\section*{Noise margin of a finite-gain piecewise-linear inverter}

\paragraph{Statement.}
Let an inverter with supply $V_{DD}$ and midpoint voltage $U=V_{DD}/2$ draw no input current and have, for every input voltage $V$, the continuous static transfer curve
\begin{equation}\label{eq:vtc}
f(V)=\begin{cases}
V_{DD}, & V\le V_{IL},\\
U-A(V-U), & V_{IL}\le V\le V_{IH},\\
0, & V\ge V_{IH},
\end{cases}
\end{equation}
with $A>1$. The corner-defined margins are $NM_L=V_{IL}-V_{OL}$ and $NM_H=V_{OH}-V_{IH}$, where $V_{OL}=0$ and $V_{OH}=V_{DD}$. The maximum-square margin is the side of the largest axis-parallel square inside a lobe enclosed by the curves $y=f(x)$ and $x=f(y)$. All three margins equal
\begin{equation}\label{eq:margin}
M=\frac{V_{DD}}{2}\left(1-\frac{1}{A}\right).
\end{equation}

\paragraph{Proof.}
Continuity of \eqref{eq:vtc} fixes the corners,
\begin{equation}
V_{IL}=U-\frac{U}{A},\qquad V_{IH}=U+\frac{U}{A},
\end{equation}
so $NM_L=NM_H=M$.

The two lobes are mirror images about $y=x$. In the coordinates $u=x-U$, $v=y-U$, the upper left lobe is the convex quadrilateral
\begin{equation}\label{eq:lobe}
u\ge -U,\qquad v\le U,\qquad u+Av\ge 0,\qquad Au+v\le 0.
\end{equation}
Take a square of side $s$ inside it, with lower left corner $(u,v)$. That corner obeys $v\ge -u/A$ and $u\ge -U$, and the opposite corner obeys $A(u+s)+(v+s)\le0$. Hence
\begin{equation}
(A+1)s\le -Au-v\le-\left(A-\frac1A\right)u\le\left(A-\frac1A\right)U .
\end{equation}
Division by $A+1$ gives $s\le M$. The square with opposite corners $(-U,U/A)$ and $(-U/A,U)$ satisfies \eqref{eq:lobe} and has side $M$, so the bound is reached.

\paragraph{Two-node model.}
Cross-couple two such inverters, with input voltages $x$ and $y$, and store the state with $x$ low. Two static series sources of size $n\ge0$ raise the low input and lower the high one: $x=f(y)+n$, $y=f(x)-n$. With $u=x-U$ and $w=U-y$ these equations become
\begin{equation}
u=G(w),\qquad w=G(u),\qquad G(z)=n+\max\bigl[-U,\min(U,Az)\bigr].
\end{equation}
Since $G$ is nondecreasing, $u>w$ would imply $w\ge u$, a contradiction; $w>u$ fails likewise. Thus $u=w$, and solving $u=G(u)$ on each of the three segments gives all static states:
\begin{equation}\label{eq:states}
\begin{aligned}
u_{\mathrm{stored}}&=n-U, && 0\le n\le M,\\
u_{\mathrm{middle}}&=-\frac{n}{A-1}, && 0\le n\le M,\\
u_{\mathrm{flipped}}&=n+U, && n\ge0 .
\end{aligned}
\end{equation}
The ranges follow from requiring each solution to lie on its own segment: $u\le-U/A$, $|u|\le U/A$ and $u\ge U/A$, respectively.

To decide stability, assume that each stage relaxes with a time constant $\tau>0$:
\begin{equation}
\tau\dot u=G(w)-u,\qquad \tau\dot w=G(u)-w .
\end{equation}
For $n<M$, linearisation gives the double eigenvalue $-1/\tau$ at the stored and flipped states, which are therefore stable. At the middle state it gives $(-1\pm A)/\tau$, a saddle. The stored state and the saddle meet at the corner $u=-U/A$ when $n=M$, and for $n>M$ the flipped state alone remains. The disturbance at which the latch loses its bit thus equals the general margin \eqref{eq:margin}.

\paragraph{Numbers.}
Model a metal-oxide thin-film inverter by \eqref{eq:vtc}, with $V_{DD}=10$~V and an assumed gain magnitude $A=12$. The model's corners are $V_{IL}=4.583$~V and $V_{IH}=5.417$~V.

At $n=4$~V, \eqref{eq:states} puts the stored state at $x=4.000$~V and the saddle at $x=4.636$~V. The two merge at $n=4.583$~V, in agreement with $M=4.583$~V from \eqref{eq:margin}. This margin is 91.7\% of the infinite-gain limit $V_{DD}/2$; finite gain costs $U/A=0.417$~V, half the width of the transition.

The input voltage $x=U+u$ of each static state in \eqref{eq:states} is plotted against the disturbance over $0\le n\le M$, for $V_{DD}=10$~V and $A=12$. The stored state rises with unit slope while the saddle descends slowly from $U=5$~V, and the two meet at the corner $V_{IL}$ at the right edge, where $n=M=4.583$~V. The flipped state stays well above both and is the only one to survive a larger disturbance.

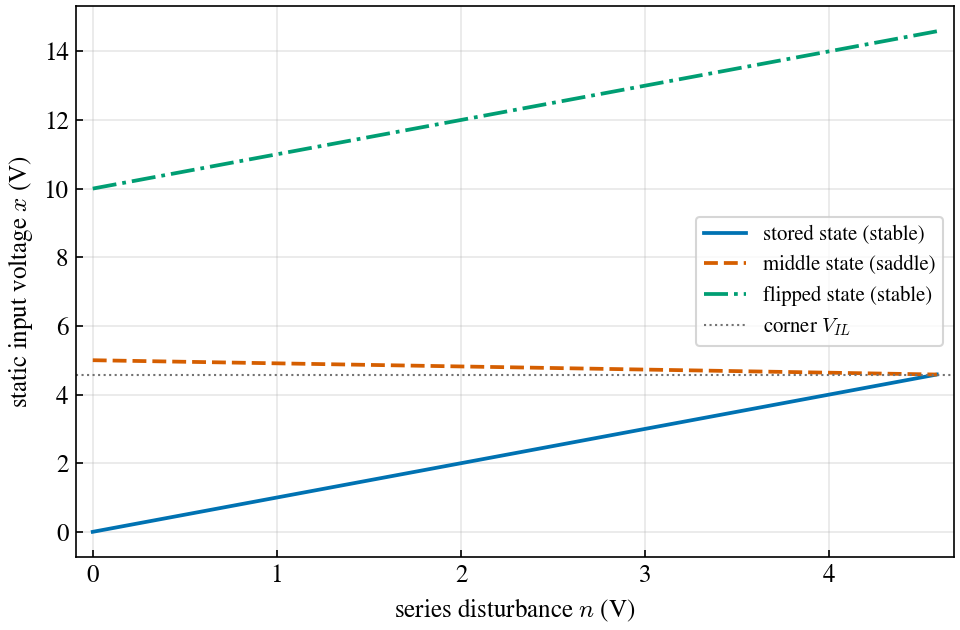

